**Student:** An acid-textured silicon surface is covered with round pits. I want the share of the light entering a pit that is reflected at least twice. Isn't that just the light landing on walls steeper than $\pi/4$?

**Lecturer:** No, and a ray trace shows why. The premises are these: the pit is a spherical cap of radius $R$ sunk into a flat surface, reflection is specular, rays are straight, and the light is uniform and falls along the surface normal. The rim slope $s$ is the angle between the pit wall at the rim and the flat surface, with $0<s\le\pi/2$. Formulas use radians.

## Problem 1: Where does the reflected ray go?

*A vertical ray strikes the pit where the local slope is $\theta$. Find the point at which the reflected ray meets the complete sphere again.*

**Lecturer:** Put the origin at the sphere's centre, with $z$ upward. The ray and the centre define a vertical plane, and reflection keeps the ray in it. In coordinates $(x,z)$ the struck point, the incoming direction and the normal pointing into the pit are

$$P_1=R(\sin\theta,-\cos\theta),\quad \mathbf d=(0,-1),\quad \mathbf n=(-\sin\theta,\cos\theta).$$

Since $\mathbf d\cdot\mathbf n=-\cos\theta$, the reflected direction is

$$\mathbf d'=\mathbf d-2(\mathbf d\cdot\mathbf n)\mathbf n=(-\sin2\theta,\ \cos2\theta).$$

The point $P_1+\ell\,\mathbf d'$ lies on the sphere again when $\ell=-2P_1\cdot\mathbf d'=2R\cos\theta$. The product formulas for sines and cosines then give

$$P_2=R(-\sin3\theta,\ \cos3\theta).$$

**Student:** The vertical component of $\mathbf d'$ is $\cos2\theta$. That is positive for $\theta<\pi/4$, so such a ray travels upward. Doesn't it escape?

**Lecturer:** It escapes if it clears the opposite rim. Traveling upward does not guarantee that.

## Problem 2: Which rays strike the pit twice?

*Find the slopes $\theta$ for which $P_2$ lies on the pit wall.*

**Lecturer:** The rim lies at height $z=-R\cos s$. The second point is on the wall if it is no higher than that:

$$\cos3\theta\le-\cos s=\cos(\pi-s).$$

Here $0\le3\theta\le3\pi/2$, so the condition means $\pi-s\le3\theta\le\pi+s$. The upper bound holds for every ray in the pit, because $3\theta\le3s\le\pi+s$ when $s\le\pi/2$. What remains is

$$\theta\ge\theta_c=\frac{\pi-s}{3}.$$

**Student:** Could the flat surface block the path from $P_1$ to $P_2$?

**Lecturer:** The pit's interior is the part of a ball below a plane, which is convex. A straight segment between two wall points therefore stays inside it. If $P_2$ lies above the rim plane instead, the ray rises through the opening and meets no further surface, since everything else lies at or below that plane.

**Student:** And when does the double-bounce zone exist at all?

**Lecturer:** It has nonzero width when $\theta_c<s$, which gives $s>\pi/4$, or 45°. So your angle is the threshold for the *rim*. For a rim slope of 75°, the zone begins at a local slope of 35°, below $\pi/4$. Your rule would miss the ring between those two slopes.

**Student:** Why do you say "at least" twice?

**Lecturer:** Measure position along the circle by the signed angle from the pit's bottom. The first point is at $\theta$ and the second at $3\theta-\pi$. The angle of incidence on a circle is the same at each bounce, so each step adds $2\theta-\pi$, and the third point is at $5\theta-2\pi$. For a ray just inside the 75° rim, the second and third positions approach 45° and 15°. Both lie within the pit, so that ray is reflected at least three times.

## Problem 3: What fraction of the light is that?

*Find the double-bounce fraction $f$ of the pit's projected area, and the depth-to-width ratio at threshold.*

**Student:** I'd divide the wall area of the steep zone by the total wall area.

**Lecturer:** Uniform vertical light delivers equal power to equal *horizontal* areas, so wall area is the wrong weight. A ray striking at slope $\theta$ enters at distance $R\sin\theta$ from the axis. The opening has area $\pi R^2\sin^2s$, and the rays that miss the second bounce fill a disk of area $\pi R^2\sin^2\theta_c$. Hence

$$\boxed{f(s)=1-\left[\frac{\sin\big((\pi-s)/3\big)}{\sin s}\right]^2,\qquad \frac{\pi}{4}\le s\le\frac{\pi}{2}}$$

and $f=0$ for $s<\pi/4$.

**Student:** Give me a case I can check by hand.

**Lecturer:** Take a hemisphere, $s=\pi/2$. Then $\theta_c=\pi/6$ and $f=1-(1/2)^2=3/4$.

For the shape at threshold, the depth is $h=R(1-\cos s)$ and the opening width is $w=2R\sin s$, so

$$\frac hw=\frac{1-\cos s}{2\sin s}=\frac12\tan\frac s2.$$

At $s=\pi/4$ this equals $(\sqrt2-1)/2$, or 0.207. A shallower cap gives no double bounce.

## Problem 4: How does overetching change the pit?

*An isotropic etch removes a thickness $d$ everywhere, from pit walls and flat surface alike. Relate the new rim slope $s_1$ and width $w_1$ to the old $s_0$ and $w_0$.*

**Student:** More etching should make the pit deeper.

**Lecturer:** Measured from what? The flat surface recedes too. The etch removes all solid within a distance $d$ of the original liquid boundary. The spherical wall becomes part of a sphere with the same centre and radius $R_1=R_0+d$, while the plane drops by $d$. The centre's height above the plane therefore grows from $R_0\cos s_0$ to

$$R_1\cos s_1=R_0\cos s_0+d.$$

Subtract this from $R_1=R_0+d$:

$$R_1(1-\cos s_1)=R_0(1-\cos s_0).$$

The depth is unchanged. The pit flattens by widening, and $h=(w/2)\tan(s/2)$ gives

$$\frac{w_1}{w_0}=\frac{\tan(s_0/2)}{\tan(s_1/2)}.$$

Solving the height equation for $d$ and using $w_0=2R_0\sin s_0$ yields

$$\frac d{w_0}=\frac{\cos s_1-\cos s_0}{2\sin s_0\,(1-\cos s_1)}.$$

## Problem 5: The overetched array

*A square array of identical pits is overetched from a rim slope of 75° to 50°. The pitch $p$ is 2 times the initial opening width. Find the double-bounce fraction per pit and per unit area of the array, before and after.*

**Lecturer:** First check that the pits stay separate. The final width is 1.65 $w_0$, less than the pitch, and the width grows steadily as the slope falls. Flat surface therefore remains between the rims throughout, and Problem 4 applies. The thickness removed is 0.556 $w_0$.

The boxed formula gives the fraction per pit. For the array, multiply it by the share of the surface that the openings cover:

$$F=\frac{\pi w^2}{4p^2}\,f(s).$$

Light striking the flat surface returns straight up after one reflection, so it adds nothing to $F$.

| Quantity | Before | After |
|---|---|---|
| Rim slope | 75° | 50° |
| Critical slope $\theta_c$ | 35° | 43.3° |
| Depth-to-width ratio | 0.384 | 0.233 |
| Fraction per pit, $f$ | 0.647 | 0.197 |
| Area covered by openings | 0.196 | 0.532 |
| Fraction of the array, $F$ | 0.127 | 0.105 |

**Student:** The fraction per pit drops by a factor of 3.28. So the array has lost its double bounces by the same factor?

**Lecturer:** No. Each opening has also grown in area, by a factor of 2.71. Together,

$$\frac{F_1}{F_0}=\left[\frac{\tan(s_0/2)}{\tan(s_1/2)}\right]^2\frac{f(s_1)}{f(s_0)},$$

which is 0.826. The pitch cancels, so this ratio holds for any spacing that keeps the pits apart.

**Student:** Then could I keep etching and rely on the widening?

**Lecturer:** Not past the threshold. Once the rim slope reaches $\pi/4$, $f$ is zero, and a larger opening multiplies zero. From the original pits, that point comes after removing 0.792 $w_0$, compared with the 0.556 $w_0$ already removed. If the pits are still separate then, the array's double-bounce fraction has vanished.

The array's fraction $F$ first rises as the etch proceeds and only then falls to zero at the threshold, whereas the fraction per pit $f$ falls from the start. Both are plotted relative to their initial values against the thickness removed, for separate pits with an initial rim slope of 75°.

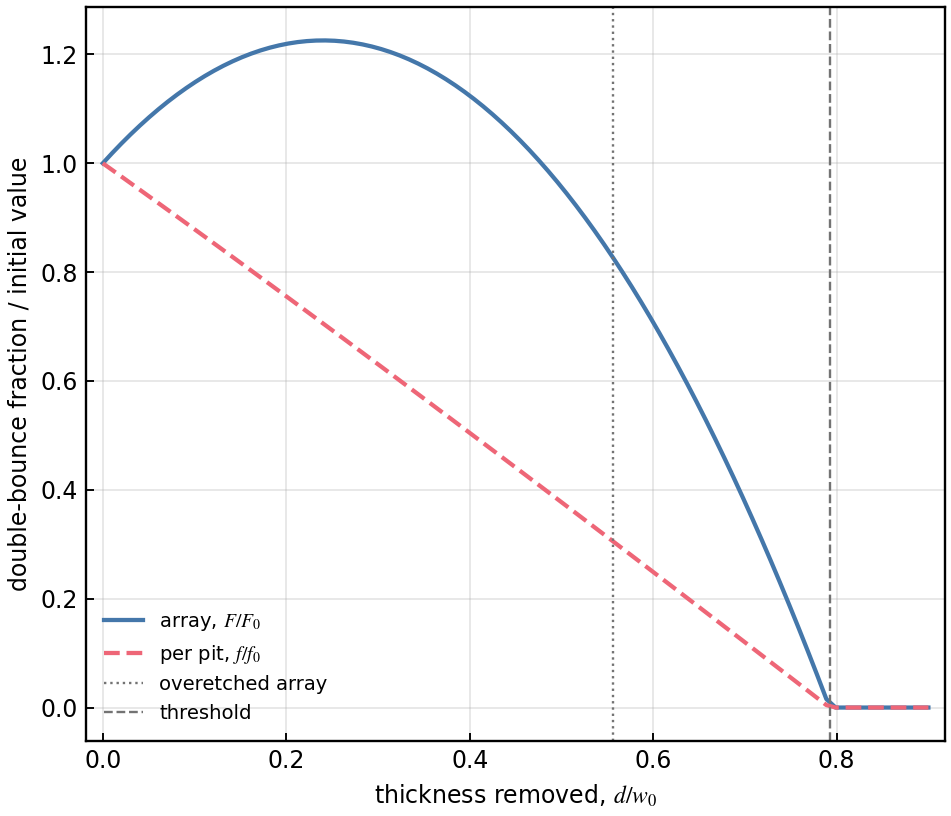

